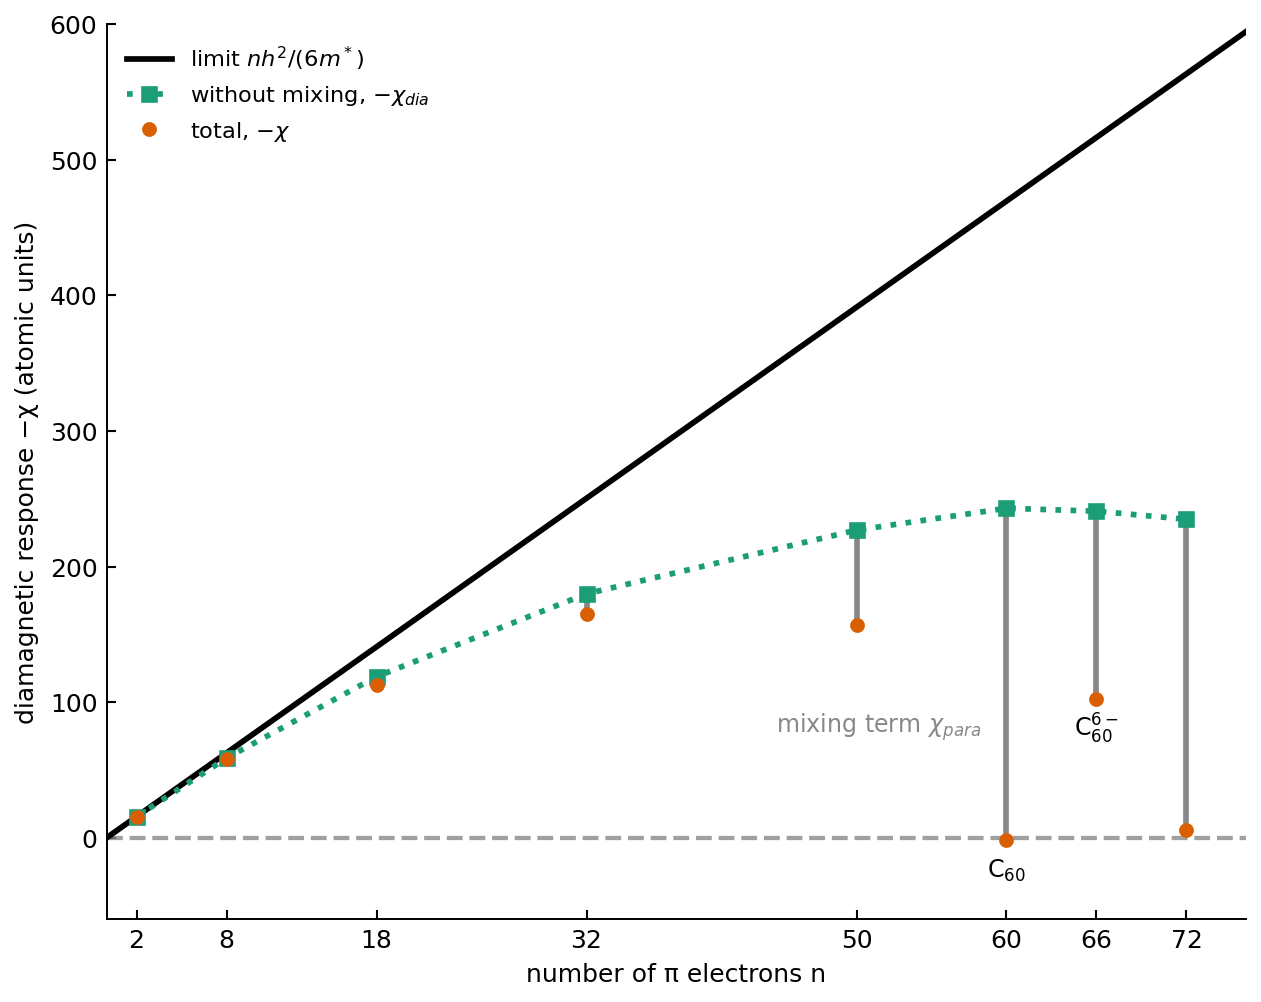

**Exercise.** The points come from a Hückel–London calculation of the π electrons on a C₆₀ cage with equal bonds. Here χ is the magnetizability, and each grey bar measures how strongly the magnetic field mixes filled orbitals with empty ones. Six added electrons turn C₆₀ into C₆₀⁶⁻ by filling its lowest empty level; geometry and zero-field orbitals stay fixed.

Filling that level blocks mixing into it. Two explanations compete for where the blocked mixing came from:

- **A:** mostly from the highest filled level;
- **B:** mostly from the many deeper filled levels.

Plan one calculation on neutral C₆₀ that could decide between them. Before running it, use the figure to set two thresholds: a result above which A must hold, and one below which B must hold.

**Solution.** Write the mixing term as a sum over pairs of one filled and one empty level; no pair contributes negatively. Evaluate only the pair formed by the highest filled and lowest empty levels. Keep the gauge origin at the cage centre, as in the figure: moving it shifts weight between the teal values and the bars, although the total stays the same.

The bars bracket the blocked mixing. It is part of the C₆₀ bar, which extends slightly below zero, so it cannot exceed that bar's full length, about 245 atomic units. Nor can it be less than the shortening from C₆₀ to C₆₀⁶⁻, about 105, because any new mixing from the newly filled level to higher ones lengthens the second bar.

A pair contribution above half of 245, about 122, is therefore most of the blocked mixing whatever its exact size: A holds. Below half of 105, about 52, B holds. Between them, the pair alone cannot decide.

The calculation gives 129, so A holds. A second sum shows how completely: mixing from the newly filled level to all higher ones gives 23, and

$$129-23=106,$$

which matches the shortening read from the bars. Deeper levels are left with almost no part in the change.